\section*{Mixed-mode growth of a ferrite sphere in austenite}

\subsection*{Question}

An austenite contains 0.1\,\% carbon and 0.5\,\% manganese by mass, the rest being iron. At a fixed temperature $T$ a single sphere of ferrite grows in it. The interface moves with velocity $v=M\,\Delta G$, where $\Delta G$ is the driving force per mole of substitutional atoms and
\begin{equation}
M=M_0\exp\left(-\frac{Q}{R_gT}\right),
\label{mob}
\end{equation}
with $M_0=$ 0.035 mol\,m\,J$^{-1}$\,s$^{-1}$, $Q=$ 140 kJ\,mol$^{-1}$ and gas constant $R_g$.

\begin{itemize}
\item[(a)] Show that the interface passes carbon to the austenite at the rate $J=\kappa(c_e-c_i)$ per unit area, and find $\kappa$.
\item[(b)] Find the quasi-steady carbon field around the sphere and the flux that it carries.
\item[(c)] Find the interface concentration as a function of the radius.
\item[(d)] Derive the growth law and solve it for the radius.
\item[(e)] Find the two limits of the law and the radius that separates them.
\item[(f)] Test the approximations against the solution.
\item[(g)] Evaluate the growth time to a radius of 10 $\mu$m at 1120 K.
\end{itemize}

\subsection*{Conventions and premises}

The radius is $R(t)$, with $R(0)=0$, and $r$ is the distance from the centre of the sphere. Carbon concentrations $c$ are amounts per volume: $c_\alpha$ in the ferrite, $c_i$ in the austenite at the interface, and $c_0$ in the austenite far away. The value $c_e$ is that of austenite in equilibrium with the ferrite. The order is $c_\alpha<c_0<c_e$. A flux is positive when it points outward. The symbol $X$, with the same subscripts, denotes the mole fraction of carbon.

\begin{enumerate}
\item The austenite is unbounded, and interface energy and stress are left out. Hence $c_e$ does not depend on $R$.
\item The ferrite has the uniform and constant carbon content $c_\alpha$, so that no carbon flows inside it.
\item Both phases have the same constant amount of atoms per volume, $n$. Hence $c=nX$, and the austenite is at rest while the sphere grows.
\item Manganese does not redistribute: the ratio of manganese to iron is the same in both phases. Equilibrium is meant under this constraint.
\item The austenite is an ideal solution as regards its substitutional atoms, and $X\ll 1$.
\item Carbon diffuses in the austenite with a constant coefficient $D$, and its field is quasi-steady: $\partial c/\partial t$ is dropped from the diffusion equation.
\item The supersaturation
\begin{equation}
\Omega=\frac{c_e-c_0}{c_e-c_\alpha}=\frac{X_e-X_0}{X_e-X_\alpha}
\label{omega}
\end{equation}
is small compared with 1.
\end{enumerate}

\subsection*{(a) The interface law [5 marks]}

\textbf{Driving force.} Let $y$ be the fraction of manganese among the substitutional atoms. The mole fractions of iron and manganese in the austenite are then $(1-y)(1-X)$ and $y(1-X)$. In an ideal solution each chemical potential contains $R_gT$ times the logarithm of the mole fraction. The mean chemical potential of the substitutional atoms, weighted with $1-y$ and $y$, is therefore
\begin{equation}
\mu_s^\gamma(X)=\mu_s^0(T,y)+R_gT\ln(1-X).
\label{mus}
\end{equation}
The driving force is the drop of this potential from austenite to ferrite, $\Delta G=\mu_s^\gamma(X_i)-\mu_s^\alpha$. At equilibrium it vanishes, which gives $\mu_s^\alpha=\mu_s^\gamma(X_e)$. Since the ferrite keeps its composition, $\mu_s^\alpha$ keeps this value during growth. Thus
\begin{equation}
\Delta G=R_gT\ln\frac{1-X_i}{1-X_e}.
\label{dg}
\end{equation}
By the mean value theorem the logarithm equals $(X_e-X_i)/(1-\xi)$, with $\xi$ between $X_i$ and $X_e$. For $X_i<X_e\ll 1$ the denominator is replaced by 1, so that
\begin{equation}
\Delta G=R_gT\,(X_e-X_i).
\label{dglin}
\end{equation}

\textbf{Velocity.} With $v=dR/dt=M\Delta G$ and $X_e-X_i=(c_e-c_i)/n$,
\begin{equation}
\frac{dR}{dt}=\kappa\,\frac{c_e-c_i}{c_e-c_\alpha},
\qquad
\kappa=M R_gT\,(X_e-X_\alpha).
\label{vel}
\end{equation}
The unit of $MR_gT$ is that of a velocity, and so is the unit of $\kappa$.

\textbf{Carbon balance.} In the time $dt$ the interface sweeps the volume $4\pi R^2\,dR$. This volume held carbon at the concentration $c_i$ and afterwards holds it at $c_\alpha$. The difference leaves through the area $4\pi R^2$ into the austenite:
\begin{equation}
(c_i-c_\alpha)\frac{dR}{dt}=J.
\label{balfull}
\end{equation}
For $c_0\le c_i\le c_e$ the jump $c_i-c_\alpha$ lies between $(1-\Omega)(c_e-c_\alpha)$ and $c_e-c_\alpha$, by the definition of $\Omega$. For small $\Omega$ it is replaced by its upper bound:
\begin{equation}
(c_e-c_\alpha)\frac{dR}{dt}=J.
\label{bal}
\end{equation}
Inserting the velocity (\ref{vel}) gives the interface law
\begin{equation}
J=\kappa\,(c_e-c_i).
\label{jint}
\end{equation}

\subsection*{(b) The diffusion field [3 marks]}

With spherical symmetry and without the time derivative, the diffusion equation reads
\begin{equation}
\frac{1}{r^2}\frac{d}{dr}\left(r^2\frac{dc}{dr}\right)=0,\qquad r>R.
\label{lap}
\end{equation}
One integration gives $r^2\,dc/dr=-B$ with a constant $B$, and a second gives $c=A+B/r$. The condition $c\to c_0$ for $r\to\infty$ fixes $A=c_0$. The condition $c(R)=c_i$ fixes $B=(c_i-c_0)R$. Hence
\begin{equation}
c(r)=c_0+(c_i-c_0)\frac{R}{r}.
\label{field}
\end{equation}
Fick's first law at $r=R$ then gives the flux into the austenite,
\begin{equation}
J=-D\left.\frac{dc}{dr}\right|_{r=R}=\frac{D}{R}\,(c_i-c_0).
\label{jdif}
\end{equation}

\subsection*{(c) The interface concentration [4 marks]}

The carbon that the interface releases is the carbon that diffusion carries away. The fluxes (\ref{jint}) and (\ref{jdif}) are therefore equal:
\begin{equation}
\kappa(c_e-c_i)=\frac{D}{R}(c_i-c_0).
\label{series}
\end{equation}
Write $c_i-c_0=(c_e-c_0)-(c_e-c_i)$ on the right and collect the terms in $c_e-c_i$:
\begin{equation}
\left(\kappa+\frac{D}{R}\right)(c_e-c_i)=\frac{D}{R}(c_e-c_0).
\label{collect}
\end{equation}
Division by $D/R$ and by $c_e-c_0$ gives
\begin{equation}
u\equiv\frac{c_e-c_i}{c_e-c_0}=\frac{1}{1+\kappa R/D}.
\label{u}
\end{equation}
Since $0<u\le1$, the concentration $c_i$ lies between $c_0$ and $c_e$, as part (a) required. The number $u$ is the share of the total concentration difference that drives the interface, and $1-u$ is the share that drives diffusion. Inserting $u$ into (\ref{jint}) gives
\begin{equation}
J=\frac{c_e-c_0}{1/\kappa+R/D}.
\label{resist}
\end{equation}
The interface and the diffusion field thus act as two resistances in series, $1/\kappa$ and $R/D$. The first is constant, and the second grows with the sphere.

\subsection*{(d) The growth law [4 marks]}

The balance (\ref{bal}) with the flux (\ref{resist}) and the definition (\ref{omega}) gives
\begin{equation}
\frac{dR}{dt}=\frac{\Omega}{1/\kappa+R/D}.
\label{rate}
\end{equation}
Multiplication by $D\,(1/\kappa+R/D)$ separates the variables:
\begin{equation}
\left(\frac{D}{\kappa}+R\right)dR=\Omega D\,dt.
\label{sep}
\end{equation}
Integration from $R=0$ at $t=0$ yields the result
\begin{equation}
\frac{R^2}{2}+\frac{D}{\kappa}R=\Omega D\,t.
\label{law}
\end{equation}
Divided by $\Omega D$, the law states that two times add up:
\begin{equation}
t=\frac{R^2}{2\Omega D}+\frac{R}{\kappa\Omega}.
\label{times}
\end{equation}
The first term is the growth time for $1/\kappa=0$, and the second is the growth time for $1/D=0$.

To solve for the radius, introduce the length $L=D/\kappa$ and add $L^2/2$ to both sides of (\ref{law}). The left side becomes $(R+L)^2/2$. Since $R+L>0$, the positive root applies:
\begin{equation}
R(t)=L\left(\sqrt{1+2\tau}-1\right),\qquad \tau=\frac{\Omega D\,t}{L^2}.
\label{sol}
\end{equation}

The same law holds for a precipitate richer in solute than its matrix, with the order $c_p>c_0>c_e$ and $c_p$ in place of $c_\alpha$, if its interface takes up solute at the rate $\kappa(c_i-c_e)$. All concentration differences and the flux then change sign together, and $\Omega$ and $u$ keep their form.

\subsection*{(e) The two limits [4 marks]}

\textbf{Early growth.} For $\tau\to0$ the bracket in (\ref{sol}) divided by $\tau$ tends to 1. Hence
\begin{equation}
R\to\frac{\Omega D\,t}{L}=\kappa\Omega\,t .
\label{early}
\end{equation}
Growth is linear in time, and $D$ has dropped out. By (\ref{u}), $u\to1$ and $c_i\to c_0$: the whole concentration difference is spent at the interface. This is interface control.

\textbf{Late growth.} For $\tau\to\infty$ the bracket divided by $\sqrt{\tau}$ tends to $\sqrt2$. Hence, in the sense that the ratio of the two sides tends to 1,
\begin{equation}
R\simeq\sqrt{2\Omega D\,t}.
\label{late}
\end{equation}
Growth is parabolic, and $\kappa$ has dropped out. Now $u\to0$ and $c_i\to c_e$: the whole concentration difference is spent on diffusion. This is diffusion control.

\textbf{Separation.} The two resistances in (\ref{resist}) are equal at
\begin{equation}
R=L=\frac{D}{\kappa},
\label{cross}
\end{equation}
where $u=1/2$ and the velocity is half its initial value. The two times in (\ref{times}) become equal later, at $R=2L$. The passage is gradual, as the local exponent of the growth law shows. With $x=R/L$ the law reads $\tau=x+x^2/2$, and therefore
\begin{equation}
p=\frac{d\ln R}{d\ln t}=\frac{\tau}{x\,d\tau/dx}=\frac{2+x}{2(1+x)}.
\label{expo}
\end{equation}
The exponent falls from 1 at $x=0$ through $3/4$ at $x=1$ towards $1/2$ for $x\to\infty$.

The plot below shows the radius (\ref{sol}) with its limits (\ref{early}) and (\ref{late}), in scaled variables that leave no parameter to be fixed. The solution leaves the line of interface control gradually and approaches that of diffusion control from below. At $R=L$, where the two resistances are equal, it lies clearly below both limits.

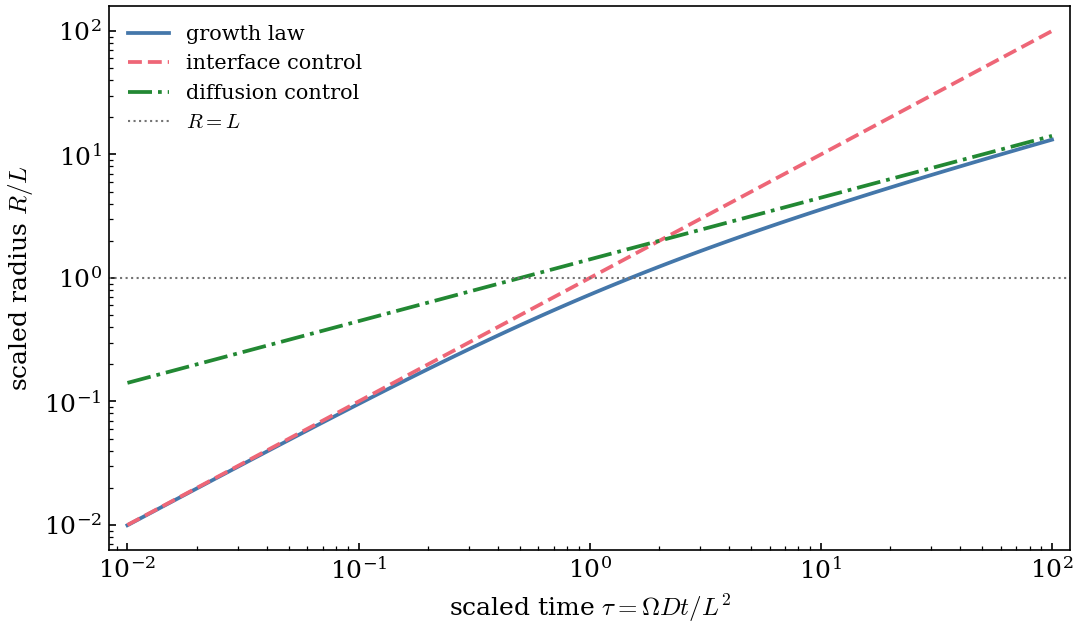

\subsection*{(f) Test of the approximations [5 marks]}

\textbf{The concentration jump.} Keep the full balance (\ref{balfull}) together with the velocity (\ref{vel}) and the flux (\ref{jdif}). In terms of $u$ the jump is $c_i-c_\alpha=(c_e-c_\alpha)(1-\Omega u)$, the velocity is $\kappa\Omega u$, and $c_i-c_0=(c_e-c_0)(1-u)$. The balance becomes
\begin{equation}
(1-\Omega u)\,u\,x=1-u .
\label{ufull}
\end{equation}
This is a quadratic equation for $u$. Its root that equals 1 at $x=0$ is
\begin{equation}
u=\frac{2}{1+x+\sqrt{(1+x)^2-4\Omega x}} .
\label{uroot}
\end{equation}
The radicand exceeds $(1-x)^2$ for $x>0$ because $\Omega<1$, so the root is real and obeys $0<u\le1$. Division of (\ref{ufull}) by $u$ gives $1/u=1+(1-\Omega u)x$, and hence
\begin{equation}
1+(1-\Omega)x\le\frac1u\le1+x .
\label{ubound}
\end{equation}
The growth time is the integral of $dR/(\kappa\Omega u)$. Integrating the bounds from 0 to $R$ encloses the time $t_f$ that belongs to the full balance:
\begin{equation}
(1-\Omega)\frac{R^2}{2\Omega D}+\frac{R}{\kappa\Omega}\le t_f\le\frac{R^2}{2\Omega D}+\frac{R}{\kappa\Omega}.
\label{tbound}
\end{equation}
The upper bound is the law (\ref{times}). The replacement of the jump thus lengthens the time by at most the fraction $\Omega$ of its diffusion part.

\textbf{The quasi-steady field.} The field (\ref{field}) has the form $c_0+B(t)/r$ with $B=(c_i-c_0)R$. Its dropped time derivative is $\dot B/r$. Each of the two terms $D\,\partial^2c/\partial r^2$ and $(2D/r)\,\partial c/\partial r$, which cancel in (\ref{lap}), has the magnitude $2DB/r^3$. At the interface the ratio of the dropped term to either of them is
\begin{equation}
\varepsilon=\frac{R^2}{2D}\,\frac{\dot B}{B}.
\label{epsdef}
\end{equation}
From (\ref{u}), $B=(c_e-c_0)L\,x^2/(1+x)$, so that
\begin{equation}
\frac{\dot B}{B}=\frac{2+x}{x(1+x)}\,\frac{dx}{dt},\qquad \frac{dx}{dt}=\frac{\Omega D}{L^2(1+x)} .
\label{bdot}
\end{equation}
With $R=Lx$ and $x(2+x)=(1+x)^2-1$ this becomes
\begin{equation}
\varepsilon=\frac{\Omega}{2}\left[1-\frac{1}{(1+x)^2}\right]<\frac{\Omega}{2}.
\label{eps}
\end{equation}
At the distance $r$ the ratio is $(r/R)^2\varepsilon$. The quasi-steady field is therefore consistent for small $\Omega$ in the region where $(r/R)^2\,\Omega/2\ll1$, which includes the surroundings of the interface.

\subsection*{(g) Numerical illustration [5 marks]}

\textbf{Data.} The atomic masses are 12.011 amu for carbon, 54.938 amu for manganese and 55.845 amu for iron. With mass fractions $w$ and atomic masses $m$,
\begin{equation}
X_0=\frac{w_C/m_C}{w_C/m_C+w_{Mn}/m_{Mn}+(1-w_C-w_{Mn})/m_{Fe}},
\label{x0}
\end{equation}
which gives 0.463 atomic per cent. The model needs three more parameters, which are assumed: $X_e=$ 0.50 and $X_\alpha=$ 0.05 atomic per cent, and $D=$ 2 $\mu$m$^2$\,s$^{-1}$. The results below are those of this model.

\textbf{Kinetic parameters.} At 1120 K equation (\ref{mob}) gives $M=$ 10.3 nm\,mol\,J$^{-1}$\,s$^{-1}$. From (\ref{vel}) and (\ref{omega}) follow
\begin{equation}
\kappa=0.434\ \mu\mathrm{m\,s^{-1}},\qquad \Omega=0.0817.
\end{equation}
The length that separates the two regimes is
\begin{equation}
L=\frac{D}{\kappa}=4.61\ \mu\mathrm{m},
\end{equation}
and the initial velocity is $\kappa\Omega=$ 35.4 nm\,s$^{-1}$.

\textbf{Growth time.} For $R=$ 10 $\mu$m the two terms of (\ref{times}) are 306 s for diffusion and 282 s for the interface. Their sum is
\begin{equation}
t=588\ \mathrm{s}.
\end{equation}

\textbf{State at this radius.} Here $x=$ 2.17, so the sphere has passed the separating radius. Equation (\ref{u}) gives $u=$ 0.316: this share of the concentration difference still drives the interface. The carbon content of the austenite at the interface is $X_e-u(X_e-X_0)=$ 0.488 atomic per cent. The velocity has fallen to $\kappa\Omega u=$ 11.2 nm\,s$^{-1}$, and the local exponent (\ref{expo}) is $p=$ 0.658.

\textbf{Approximations.} Integration with the root (\ref{uroot}) of the full balance gives $t_f=$ 577 s. It lies between the bounds of (\ref{tbound}), which are 563 s and 588 s. The ratio (\ref{eps}) is $\varepsilon=$ 0.0368 at this radius.